# Image series between two grounded metal plates

## Statement

Two infinite, grounded, perfectly conducting planes $z=0$ and $z=L$ enclose a uniform linear dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ (SI units). A point charge $q$ rests at height $z'=xL$, with $0<x<1$. At lateral distance $\rho>0$ its potential is $qG/4\pi\varepsilon$, where

$$G=\sum_{n=-\infty}^{\infty}\left[\frac1{\sqrt{\rho^2+(z-z'-2nL)^2}}-\frac1{\sqrt{\rho^2+(z+z'-2nL)^2}}\right]$$

$$=\frac4L\sum_{m=1}^{\infty}\sin\frac{m\pi z}{L}\,\sin\frac{m\pi z'}{L}\,K_0\!\left(\frac{m\pi\rho}{L}\right).$$

The self-image energy, measured from the energy in the unbounded dielectric, is

$$U=\frac{q^2\,g(x)}{16\pi\varepsilon L},\qquad g(x)=2\gamma+\psi(x)+\psi(1-x),$$

and equals $-q^2\ln2/4\pi\varepsilon L$ at the midplane. Here $K_0$ is the modified Bessel function, $\gamma$ Euler's constant and $\psi$ the digamma function. The lower and upper plates carry the induced charges

$$Q_0=-q(1-x),\qquad Q_L=-qx.$$

## Proof

**Images.** Repeated reflection places $q$ at $z'+2nL$ and $-q$ at $-z'+2nL$, a neutral lattice of period $2L$. The paired terms decay as $n^{-2}$, so the sum converges. Reflection in either plate reverses every charge, so $G$ vanishes on both.

**Bessel series.** The Fourier transform of $(\rho^2+z^2)^{-1/2}$ in $z$ is $2K_0(|k|\rho)$. Poisson summation selects $k=m\pi/L$. Neutrality removes $m=0$, and the terms $\pm m$ combine to

$$\frac2L K_0(k\rho)\,[\cos k(z-z')-\cos k(z+z')]=\frac4L K_0(k\rho)\sin kz\,\sin kz'.$$

Thus $G$ decays exponentially as $\rho\to\infty$ and, by the uniqueness theorem, solves the boundary problem.

**Energy.** Charging from zero gives $q/2$ times the potential of the images. Like images lie in pairs at distances $2(n+1)L$, unlike ones at $2(n+x)L$ and $2(n+1-x)L$, with $n\ge0$. Hence

$$U=\frac{q^2}{16\pi\varepsilon L}\sum_{n=0}^\infty\left[\frac2{n+1}-\frac1{n+x}-\frac1{n+1-x}\right].$$

The series $\psi(x)+\gamma=\sum_{n\ge0}[1/(n+1)-1/(n+x)]$ identifies the sum as $g(x)$, and $\psi(1/2)=-\gamma-2\ln2$ gives the midplane value.

**Induced charges.** The empty capacitor with its upper plate at voltage $V$ has the potential $Vz/L$. Green's reciprocity theorem then gives $qVx+Q_LV=0$. Exchanging the plates gives $Q_0$.

## Inverse problem

A model memory oxide between two metal electrodes obeys the premises above. A trap holding one elementary charge, $q=e$, is placed at two depths $s$, measured upward from a reference plane and taken as error-free. The following data are made for the exercise.

| Site $i$ | $s_i$ (nm) | $f_i=-Q_L/e$ |
|---|---|---|
| 1 | 0.5 | 0.143 |
| 2 | 1.4 | 0.464 |

With $\Delta$ denoting site 2 minus site 1, the energy difference is $\Delta U=$ 137 meV. The errors are independent, with standard deviations $\sigma_f=$ 0.002 for each fraction and $\sigma_U=$ 2 meV for $\Delta U$. Find the separation $L$ of the conducting planes, the position $s_0$ of the lower one, and $\varepsilon_r$.

**Solution.** Since $f_i=x_i=(s_i-s_0)/L$, the fractions fix the geometry, and the energy then fixes the permittivity:

$$L=\frac{\Delta s}{\Delta f},\qquad s_0=s_1-f_1L,\qquad \varepsilon_r=\frac{e^2\,\Delta f\,\Delta g}{16\pi\varepsilon_0\,\Delta s\,\Delta U},$$

where $\Delta g=g(f_2)-g(f_1)=$ 4.25.

**Errors.** Differentiation gives, to first order,

$$\frac{\delta L}{L}=\frac{\delta f_1-\delta f_2}{\Delta f},\qquad \delta s_0=\frac{L\,(f_1\,\delta f_2-f_2\,\delta f_1)}{\Delta f},$$

$$\frac{\delta\varepsilon_r}{\varepsilon_r}=a_2\,\delta f_2-a_1\,\delta f_1-\frac{\delta(\Delta U)}{\Delta U},\qquad a_i=\frac1{\Delta f}+\frac{\psi'(f_i)-\psi'(1-f_i)}{\Delta g}.$$

Independent contributions add in quadrature:

| Parameter | Standard deviation | Result |
|---|---|---|
| $L$ | $\sqrt2\,L\sigma_f/\Delta f$ | 2.804 ± 0.025 nm |
| $s_0$ | $L\sigma_f\sqrt{f_1^2+f_2^2}/\Delta f$ | 0.099 ± 0.008 nm |
| $\varepsilon_r$ | $\varepsilon_r\sqrt{(a_1^2+a_2^2)\sigma_f^2+(\sigma_U/\Delta U)^2}$ | 3.98 ± 0.13 |

With $a_1=$ 14.5 and $a_2=$ 3.40, the data $f_1$, $f_2$ and $\Delta U$ contribute relative errors of 2.9 %, 0.68 % and 1.5 % to $\varepsilon_r$. The fraction at the site nearer the lower electrode therefore supplies more than half of its variance.

The weights $a_i$ differ through the slope $g'(x)=\psi'(x)-\psi'(1-x)$, which can be seen in the plot of $U$ against $x$ for $q=e$, $L=$ 2.804 nm and $\varepsilon_r=$ 3.98. Site 2 lies near the flat maximum at the midplane, whereas site 1 lies on the steep flank, where the nearest image alone gives nearly the whole energy and $g\approx-1/x$. The same error in the fraction thus shifts the calculated energy far more at site 1.

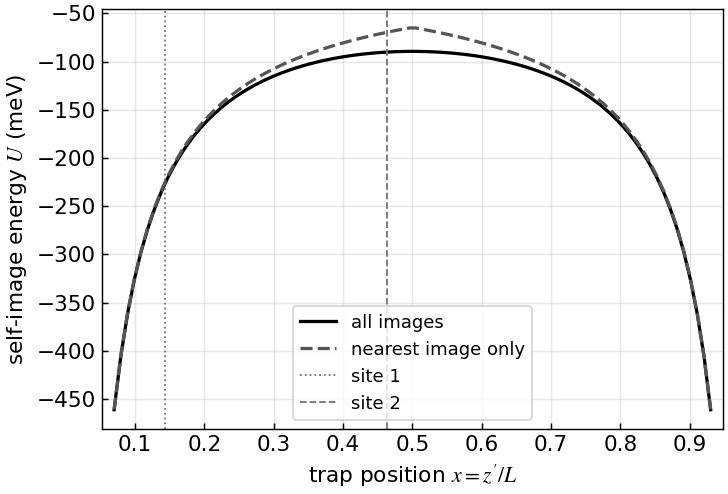

